\section*{Why is the bcc lattice Green's function the square of an elliptic integral?}

I am working on the spherical model of a ferromagnet on the body-centred cubic lattice, and I need the Green's function
\begin{equation}\label{eq:G}
G(E)=\frac{1}{\pi^3}\int_0^\pi\!\!\int_0^\pi\!\!\int_0^\pi
\frac{dq_1\,dq_2\,dq_3}{E-\gamma_{\mathbf q}},\qquad
\gamma_{\mathbf q}=\cos q_1\cos q_2\cos q_3 ,
\end{equation}
for real $E\ge1$. It is supposed to be proportional to the square of a complete elliptic integral, and the Watson integral $W=G(1)$ is supposed to equal $\Gamma(1/4)^4/(4\pi^3)$. Where does the square come from, and how does one derive that value? How does $W$ fix the Curie temperature, say for bcc iron?

\section*{Answer}

The square comes from Clausen's formula, which writes certain ${}_3F_2$ series as squares of Gauss series. The expansion of $G$ in powers of $1/E$ is such a series, and a quadratic change of variable turns its Gauss series into an elliptic integral.

\subsection*{Conventions}

Let $(x)_n=x(x+1)\cdots(x+n-1)$ with $(x)_0=1$, and define
\begin{equation}\label{eq:series}
\begin{aligned}
F(a,b;c;z)&=\sum_{n=0}^\infty\frac{(a)_n(b)_n}{(c)_n}\frac{z^n}{n!},\\
{}_3F_2(a_1,a_2,a_3;b_1,b_2;z)&=\sum_{n=0}^\infty\frac{(a_1)_n(a_2)_n(a_3)_n}{(b_1)_n(b_2)_n}\frac{z^n}{n!}.
\end{aligned}
\end{equation}
None of the lower parameters $c,b_1,b_2$ may be zero or a negative integer. Both series then converge for $|z|<1$ by the ratio test. The complete elliptic integral of modulus $k$ is
\begin{equation}\label{eq:K}
K(k)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-k^2\sin^2\varphi}} .
\end{equation}

Write $\theta=z\,d/dz$, so that $\theta z^n=nz^n$ and, as operators, $\theta z=z(\theta+1)$. The coefficients of $y=F(a,b;c;z)$ obey $(n+1)(n+c)y_{n+1}=(n+a)(n+b)y_n$. This recurrence is equivalent to the hypergeometric equation
\begin{equation}\label{eq:hyptheta}
\theta(\theta+c-1)y=z(\theta+a)(\theta+b)y ,
\end{equation}
which in ordinary derivatives reads
\begin{equation}\label{eq:hyp}
z(1-z)y''+[c-(a+b+1)z]\,y'-ab\,y=0 .
\end{equation}
The recurrence fixes every coefficient from $y_0$, so $F$ is the unique solution that is analytic at $z=0$ and equals $1$ there.

\subsection*{1. Clausen's formula}

We derive a linear equation for $u=y^2$. With $s=a+b$ and $p=ab$, equation \eqref{eq:hyptheta} becomes
\begin{equation}\label{eq:y}
(1-z)\theta^2y+B\,\theta y-pz\,y=0,\qquad B=c-1-sz .
\end{equation}
The product rule gives $\theta u=2y\,\theta y$ and $\theta^2u=2(\theta y)^2+2y\,\theta^2y$. Eliminating $\theta^2y$ with \eqref{eq:y}, we find
\begin{equation}\label{eq:w}
(1-z)\theta^2u+B\,\theta u-2pz\,u=w,\qquad w\equiv2(1-z)(\theta y)^2 .
\end{equation}
Differentiate the definition of $w$ and use \eqref{eq:y} again:
\begin{equation}
\begin{aligned}
\theta w&=-2z(\theta y)^2+4\,\theta y\,(pz\,y-B\,\theta y)\\
&=-(2z+4B)(\theta y)^2+2pz\,\theta u .
\end{aligned}
\end{equation}
The factor $2z+4B=4(c-1)-(4s-2)z$ is a constant multiple of $1-z$ when $c=s+\frac12$. Choose this value of $c$. The factor is then $(4s-2)(1-z)$, the first term is $-(2s-1)w$, and
\begin{equation}\label{eq:wfirst}
(\theta+2s-1)w=2pz\,\theta u .
\end{equation}

For the same $c$, equation \eqref{eq:w} reads
\begin{equation}
w=\theta\left(\theta+s-\tfrac12\right)u-z(\theta^2+s\theta+2p)u .
\end{equation}
Insert this in \eqref{eq:wfirst} and move $z$ to the left by $(\theta+2s-1)z=z(\theta+2s)$:
\begin{equation}
\theta\left(\theta+s-\tfrac12\right)(\theta+2s-1)u
=z\left[(\theta+2s)(\theta^2+s\theta+2p)+2p\theta\right]u .
\end{equation}
The square bracket equals $\theta(\theta+s)(\theta+2s)+4p(\theta+s)$, and $\theta^2+2s\theta+4p=(\theta+2a)(\theta+2b)$. Hence $u$ obeys the third-order equation
\begin{equation}\label{eq:third}
\theta\left(\theta+s-\tfrac12\right)(\theta+2s-1)u=z(\theta+2a)(\theta+2b)(\theta+s)u .
\end{equation}
Now $u=\sum_nu_nz^n$ is analytic for $|z|<1$, with $u_0=1$. Comparing coefficients of $z^{n+1}$ gives
\begin{equation}
u_{n+1}=\frac{(n+2a)(n+2b)(n+s)}{(n+1)(n+2s)\left(n+s+\frac12\right)}\,u_n ,
\end{equation}
which is the recurrence of a ${}_3F_2$ series. This proves Clausen's formula,
\begin{equation}\label{eq:clausen}
F\left(a,b;a+b+\tfrac12;z\right)^2
={}_3F_2\left(2a,2b,a+b;2a+2b,a+b+\tfrac12;z\right),
\end{equation}
for $|z|<1$, provided that neither $2a+2b$ nor $a+b+\frac12$ is zero or a negative integer.

\subsection*{2. The Green's function as a series}

The substitution $q_1\to\pi-q_1$ reverses the sign of $\gamma_{\mathbf q}$. Averaging \eqref{eq:G} with its image replaces the integrand by
\begin{equation}
\frac{E}{E^2-\gamma_{\mathbf q}^2}=\sum_{n=0}^\infty\frac{\gamma_{\mathbf q}^{2n}}{E^{2n+1}} .
\end{equation}
For $E\ge1$ this expansion holds almost everywhere and its terms are non-negative, so the monotone convergence theorem permits integration term by term. Each term factorises into three copies of
\begin{equation}\label{eq:moment}
\frac1\pi\int_0^\pi\cos^{2n}q\,dq=\frac{1}{4^n}\binom{2n}{n}=\frac{(1/2)_n}{n!},
\end{equation}
the constant term in the binomial expansion of $(e^{iq}+e^{-iq})^{2n}/4^n$. Since $n!=(1)_n$,
\begin{equation}\label{eq:G3F2}
G(E)=\frac1E\sum_{n=0}^\infty\left[\frac{(1/2)_n}{n!}\right]^3\frac{1}{E^{2n}}
=\frac1E\,{}_3F_2\left(\tfrac12,\tfrac12,\tfrac12;1,1;\frac1{E^2}\right).
\end{equation}
These are the parameters of \eqref{eq:clausen} with $a=b=\frac14$. Therefore
\begin{equation}\label{eq:Gsquare}
G(E)=\frac1E\,F\left(\tfrac14,\tfrac14;1;\frac1{E^2}\right)^2
\end{equation}
for $E>1$. By Stirling's formula the coefficients of both the ${}_3F_2$ series and this Gauss series fall as $n^{-3/2}$. Both series thus converge uniformly on $0\le z\le1$ and are continuous there, so $W$ is finite and \eqref{eq:Gsquare} extends to $E=1$.

\subsection*{3. Reduction to an elliptic integral}

By \eqref{eq:hyp}, the function $f(z)=F(\frac14,\frac14;1;z)$ obeys
\begin{equation}
z(1-z)f''+\left(1-\tfrac32z\right)f'-\tfrac1{16}f=0 .
\end{equation}
Put $z=4m(1-m)$, which maps $0\le m\le\frac12$ one-to-one onto $0\le z\le1$, and let $g(m)=f(z)$. We have $dz/dm=4(1-2m)$, $d^2z/dm^2=-8$ and $(1-2m)^2=1-z$. The chain rule gives
\begin{equation}
\begin{aligned}
&m(1-m)\frac{d^2g}{dm^2}+(1-2m)\frac{dg}{dm}-\frac g4\\
&\quad=\frac z4\left[16(1-z)f''-8f'\right]+4(1-z)f'-\frac f4\\
&\quad=4\left[z(1-z)f''+\left(1-\tfrac32z\right)f'-\tfrac1{16}f\right]=0 .
\end{aligned}
\end{equation}
This is \eqref{eq:hyp} with $a=b=\frac12$ and $c=1$. As $g$ is analytic at $m=0$ with $g(0)=1$, uniqueness gives $g=F(\frac12,\frac12;1;m)$ near the origin. The identity extends to $0\le m<\frac12$ by analyticity and to $m=\frac12$ by continuity.

Next expand the integrand of \eqref{eq:K} using $(1-x)^{-1/2}=\sum_n(1/2)_n\,x^n/n!$. The mean of $\sin^{2n}\varphi$ over $[0,\pi/2]$ equals \eqref{eq:moment}, so $K(k)=\frac\pi2F(\frac12,\frac12;1;k^2)$. Setting $m=k^2$ in \eqref{eq:Gsquare} yields
\begin{equation}\label{eq:GK}
\boxed{\,G(E)=\frac{4}{\pi^2E}\,K(k)^2,\qquad 4k^2(1-k^2)=\frac1{E^2}\,}
\end{equation}
for $E\ge1$. The condition $m\le\frac12$ selects the root
\begin{equation}
k^2=\tfrac12\left(1-\sqrt{1-E^{-2}}\right).
\end{equation}

\subsection*{4. The Watson integral}

At $E=1$ we have $k^2=\frac12$. Substitute $t=\cos\varphi$ in \eqref{eq:K}, and then $v=t^4$ to reach Euler's beta integral:
\begin{equation}
\begin{aligned}
K\left(\frac1{\sqrt2}\right)&=\sqrt2\int_0^1\frac{dt}{\sqrt{1-t^4}}
=\frac{\sqrt2}{4}\int_0^1v^{-3/4}(1-v)^{-1/2}\,dv\\
&=\frac{\sqrt2}{4}\,\frac{\Gamma(1/4)\,\Gamma(1/2)}{\Gamma(3/4)}
=\frac{\Gamma(1/4)^2}{4\sqrt\pi}.
\end{aligned}
\end{equation}
The last step uses $\Gamma(1/2)=\sqrt\pi$ and the reflection formula $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$. Equation \eqref{eq:GK} now gives
\begin{equation}\label{eq:W}
\boxed{\,W=\frac{\Gamma(1/4)^4}{4\pi^3}=1.3932\,}
\end{equation}

\subsection*{5. The Curie temperature of the spherical model}

Place a classical three-component vector $\mathbf S_j$ of unrestricted length on each of the $N$ sites $\mathbf r_j$ of a bcc lattice filling a periodic cube. The energy is
\begin{equation}
H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j,\qquad J>0,
\end{equation}
with each nearest-neighbour pair counted once. The spherical constraint is imposed on the thermal average, $\langle|\mathbf S_j|^2\rangle=1$, through a Lagrange multiplier written as $4JE$.

Measure lengths in units of half the edge of the cubic cell. The eight neighbour vectors are then $\boldsymbol\delta=(\pm1,\pm1,\pm1)$, and $\sum_{\boldsymbol\delta}e^{i\mathbf q\cdot\boldsymbol\delta}=8\gamma_{\mathbf q}$. With $\mathbf S_{\mathbf q}=N^{-1/2}\sum_je^{-i\mathbf q\cdot\mathbf r_j}\mathbf S_j$,
\begin{equation}\label{eq:Hq}
H'=H+4JE\sum_j|\mathbf S_j|^2=4J\sum_{\mathbf q}(E-\gamma_{\mathbf q})|\mathbf S_{\mathbf q}|^2 ,
\end{equation}
where $\mathbf q$ runs over the Brillouin zone. The Gaussian weight $e^{-H'/k_BT}$ is normalisable for $E>1$. Equipartition assigns $\frac32k_BT$ to each term of the last sum, so the constraint becomes
\begin{equation}
1=\frac{3k_BT}{8J}\,\frac1N\sum_{\mathbf q}\frac1{E-\gamma_{\mathbf q}} .
\end{equation}

The equality $\gamma_{\mathbf q}=1$ requires all eight phase factors to equal $1$. Since the vectors $\boldsymbol\delta$ generate the lattice, this singles out $\mathbf q=0$ in the zone. Separate that term, which is the mean square magnetisation per site, $M^2=\langle|\mathbf S_{\mathbf q=0}|^2\rangle/N$. Near the origin $1-\gamma_{\mathbf q}\simeq q^2/2$, and $1/q^2$ is integrable in three dimensions, so the remaining sum tends to a zone average as $N\to\infty$. That average equals \eqref{eq:G}, because $\gamma_{\mathbf q}$ is even and $2\pi$-periodic in each component and a periodic function has the same mean over any period cell. Thus
\begin{equation}\label{eq:constraint}
1=M^2+\frac{3k_BT}{8J}\,G(E),\qquad M^2=\frac{3k_BT}{8JN(E-1)} .
\end{equation}

By \eqref{eq:G3F2}, $G$ decreases strictly from $W$ to zero as $E$ rises from $1$. Two regimes follow, separated by the Curie temperature
\begin{equation}\label{eq:Tc}
\boxed{\,k_BT_c=\frac{8J}{3W}=\frac{32\pi^3}{3\,\Gamma(1/4)^4}\,J\,}
\end{equation}
Below $T_c$ the second term of \eqref{eq:constraint} is at most $T/T_c<1$, so $M^2$ stays positive. Then $E-1$ is of order $1/N$, and $M^2\to1-T/T_c$. Above $T_c$ the constraint keeps $E$ away from $1$, so $M^2\to0$ and $G(E)=WT_c/T$. By \eqref{eq:GK} this condition is
\begin{equation}\label{eq:above}
\frac{T_c}{T}=\frac{8}{\pi^2W}\,k\sqrt{1-k^2}\,K(k)^2,\qquad E=\frac1{2k\sqrt{1-k^2}} .
\end{equation}

Add a field term $-\mathbf h\cdot\sum_j\mathbf S_j$ to \eqref{eq:Hq}. Completing the square shifts each spin by $\mathbf h/[8J(E-1)]$. The shift enters the constraint at order $h^2$, so the zero-field susceptibility per site above $T_c$ is
\begin{equation}\label{eq:chi}
\chi=\frac{1}{8J(E-1)} .
\end{equation}

For the mean-field version of the model, spread the same total coupling over all sites, giving each pair the coupling $8J/N$. This replaces $\gamma_{\mathbf q}$ by zero for $\mathbf q\ne0$ and $G$ by $1/E$. The transition then lies at $T_0=8J/(3k_B)$, so $T_c/T_0=1/W=0.7178$.

The steep rise of $G(E)$ as $E\to1$ carries it to the finite value $W=1.3932$, while the mean-field form $1/E$, plotted with it, reaches only $1$; the ratio of these two end values is $T_0/T_c$. Away from $E=1$ the elliptic-integral result \eqref{eq:GK} quickly approaches $1/E$, the first term of the series \eqref{eq:G3F2}, and at $E=1.5$ it lies only 7 percent above it.

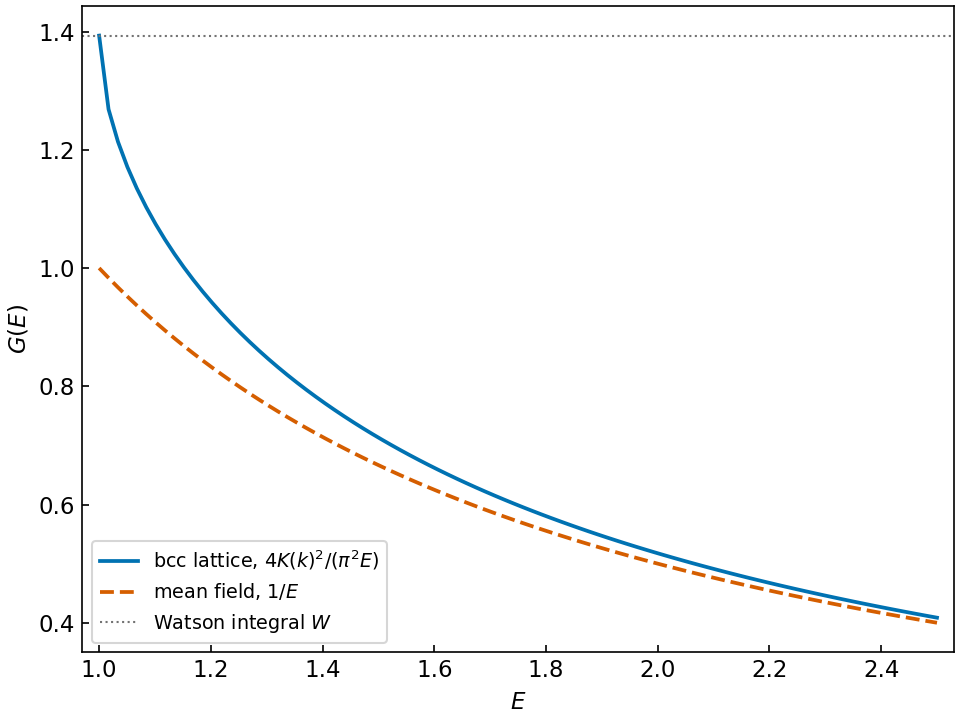

\subsection*{6. Numerical illustration: bcc iron}

Assume this nearest-neighbour model with $\langle|\mathbf S_j|^2\rangle=1$ for bcc Fe, and match \eqref{eq:Tc} to the Curie temperature $T_c=1043$ K (compiled value, Arale Brännvall 2024). The coupling must be
\begin{equation}
J=\tfrac38\,W k_BT_c=47.0\ \mathrm{meV}.
\end{equation}
This coupling and the numbers that follow from it belong to the model. At $T=1200$ K, equation \eqref{eq:above} has the root $k^2=0.372$, which gives $E=1.035$ and, by \eqref{eq:chi}, $8J\chi=28.8$. With the same $J$ the mean-field version orders at $T_0=1453$ K, so the Watson integral lowers the model's Curie temperature by 410 K.